Departure from recombination equilibrium in the critical crystal

Student: In the critical crystal neither defect wins. Why would C_I C_V leave its equilibrium value at all?

Lecturer: The equilibrium product falls along the cooling crystal. Following it takes net recombination, and net recombination takes an excess.

Premises: a steady, one-dimensional, semi-infinite crystal moves at speed v towards +z, away from the interface at z = 0. The diffusivities D_I, D_V and the recombination constant k_r do not vary with depth, and mutual recombination is the one sink. The temperature obeys 1/T = 1/Tm + Gz/Tm², with G the magnitude of the gradient at the interface. If E is the mean of the two formation energies, the equilibrium product is

P = C_I0 C_V0 exp(−2z/l), l = kTm²/(EG).

Subscript 0 marks equilibrium values at the interface. With primes for d/dz,

v C_V′ − D_V C_V″ = −R
v C_I′ − D_I C_I″ = −R
R = k_r (C_I C_V − P).

Subtracting and integrating shows that v(C_V − C_I) − D_V C_V′ + D_I C_I′ is constant. "Critical" means that this constant is zero.

Student: Which speed does that select?

Lecturer: For fast recombination, try C_V = C_V0 exp(−z/l) and C_I = C_I0 exp(−z/l). Their product is P, and the net flux vanishes if (v + D_V/l) C_V0 = (v + D_I/l) C_I0. Hence

vl = B = (D_I C_I0 − D_V C_V0)/(C_V0 − C_I0).

I take C_V0 > C_I0 and D_I C_I0 > D_V C_V0, so v is positive. Since l ∝ 1/G, this fixes v/G.

Now put C_V into its own balance: R = (v/l + D_V/l²) C_V. Dividing by k_r P gives the fractional excess η = C_I C_V/P − 1 to leading order:

η ≈ ε₀ exp(z/l), ε₀ = (v/l + D_V/l²)/(k_r C_I0).

Student: Recombination happens at depth z. Shouldn't the denominator hold the local C_I?

Lecturer: It may, but then the exponential goes. η = (v/l + D_V/l²)/(k_r C_I(z)) is the same statement. Using the local value and the exponential together would count the decay twice.

DIMENSIONAL ANALYSIS

Student: How many independent parameters are hiding here?

Lecturer: The eight quantities z, l, v, D_V, D_I, C_V0, C_I0 and k_r involve length, time and particle number. That leaves five groups:

x = z/l, p = D_V/(vl), q = D_I/(vl), r = C_V0/C_I0, Λ = k_r C_I0 l/v.

Criticality removes one, through r = (1 + q)/(1 + p). In these groups ε₀ = (1 + p)/Λ.

Student: So if I double G, does ε₀ double?

Lecturer: It quadruples. At the critical ratio v grows with G, and 1/l does too. Inserting v = B/l gives

ε₀ = (D_I − D_V)/[k_r l² (C_V0 − C_I0)] ∝ G²/k_r.

The groups p = D_V/B and q = D_I/B do not depend on G.

LIMITS OF EACH PARAMETER

Student: What if vacancies hardly diffuse?

Lecturer: For small D_V, ε₀ = D_I/[k_r l² (C_V0 − C_I0)] × (1 − D_V/D_I). The correction is negative because a smaller D_V raises the critical speed.

At the other end D_V approaches D_I C_I0/C_V0 and v goes to zero. Write D_V = (1 − δ) D_I C_I0/C_V0. Then

ε₀ = D_I/(k_r l² C_V0) × [1 + δ C_I0/(C_V0 − C_I0)].

Drift and vacancy diffusion contribute equally when D_V = B, that is, at D_V = D_I C_I0/(2C_V0 − C_I0).

Raising D_I at fixed D_V makes ε₀ grow linearly in D_I − D_V. Shrinking C_V0 − C_I0 makes both v and ε₀ diverge as its inverse.

Student: And depth? Your expansion must break down somewhere.

Lecturer: Set t = ε₀ exp(x) and expand in powers of t, leaving out separate layers at the interface:

C_V = C_V0 exp(−x)(1 + a₁t + a₂t² + …)
C_I = C_I0 exp(−x)(1 + b₁t + b₂t² + …).

At first order a₁ + b₁ = 1, and zero net flux requires r a₁ = b₁. So a₁ = 1/(1 + r) and b₁ = r/(1 + r). These terms are constants in z, so they add nothing to R, and η has no t² term.

At second order a₂ + b₂ = −a₁b₁ and r(1 − p)a₂ = (1 − q)b₂. For pq ≠ 1 this gives a₂ = −a₁b₁(1 − q)(1 + p)/[2(1 − pq)]. The vacancy balance then yields

η = t + c t³ + …
c = (1 − p²)(1 − q²)/[2(1 − pq)(2 + p + q)²].

WHERE THE CROSSOVER LIES

Student: Then where does local equilibrium fail?

Lecturer: Define the crossover by t = 1:

z* = l ln(1/ε₀) = l ln[k_r C_I0/(v/l + D_V/l²)].

It is logarithmic in k_r. It reaches the interface when ε₀ = 1, at the gradient G_c = G/√ε₀.

Student: You can't trust a small-t series at t = 1.

Lecturer: Test it in a solvable limit, p = q = 0. Zero net flux then makes C_I = C_V = C. With u = C/C_I0,

du/dx = −Λ[u² − exp(−2x)].

The solution that joins the series is u = exp(−x) K₁(s)/K₀(s), with s = Λ exp(−x) = 1/t and K₀, K₁ modified Bessel functions. Thus η = [K₁(s)/K₀(s)]² − 1. For large s this is t + t³/8 + …, matching c = 1/8. At t = 1 it gives η = 1.04, and η = 1 falls within a tenth of l of z*.

Student: And far beyond z*?

Lecturer: For small s, K₁/K₀ ≈ 1/{s[ln(2/s) − γ]}, with γ Euler's constant. Therefore

C ≈ v/[k_r (z − z₀)], z₀ = l(ln Λ − ln 2 + γ).

The exponential decay has become an inverse-distance law: the defects now meet too rarely to follow P.

How does the concentration part from equilibrium as the crystal passes z*? The plot shows ΛC/C_I0 for the solvable limit p = q = 0, together with its equilibrium value Λ exp(−x), against the depth measured from z* in units of l. Well before z* the two curves run together; around z* they separate, and beyond it C falls much more slowly than equilibrium demands.

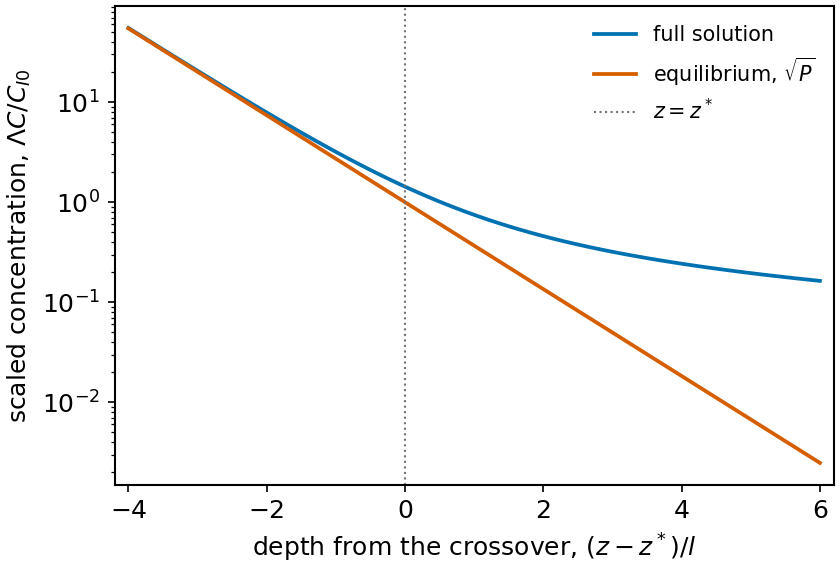

NUMBERS FOR A THIN ROD

Student: Give me G = 30 K/mm.

Lecturer: For a model silicon rod I assume Tm = 1700 K, E = 4 eV, D_I = 5 × 10⁻⁴ cm²/s, D_V = 4 × 10⁻⁵ cm²/s, C_I0 = 6 × 10¹⁴ cm⁻³, C_V0 = 8 × 10¹⁴ cm⁻³ and k_r = 10⁻¹² cm³/s. The results belong to this model:

l = 2.08 mm
v = 0.0646 mm/s
p = 0.0299, q = 0.373, c = 0.0753
ε₀ = 5.34 × 10⁻⁵
η reaches 1/10 at z = 15.6 mm
z* = 20.4 mm, where T = 1250 K
G_c = 4110 K/mm

At η = 1/10 the cubic term changes η by a fraction of about c/100, here 7.53 × 10⁻⁴.

Student: I don't believe your k_r. Suppose it's wrong by a factor of 100?

Lecturer: Then z* moves by l ln 100 = 9.56 mm:

k_r = 1.00 × 10⁻¹⁴ cm³/s: z* = 10.9 mm
k_r = 1.00 × 10⁻¹⁰ cm³/s: z* = 30.0 mm

The excess at a fixed depth, while t is small, changes by the full factor of 100. The logarithm protects the crossover depth, not the excess.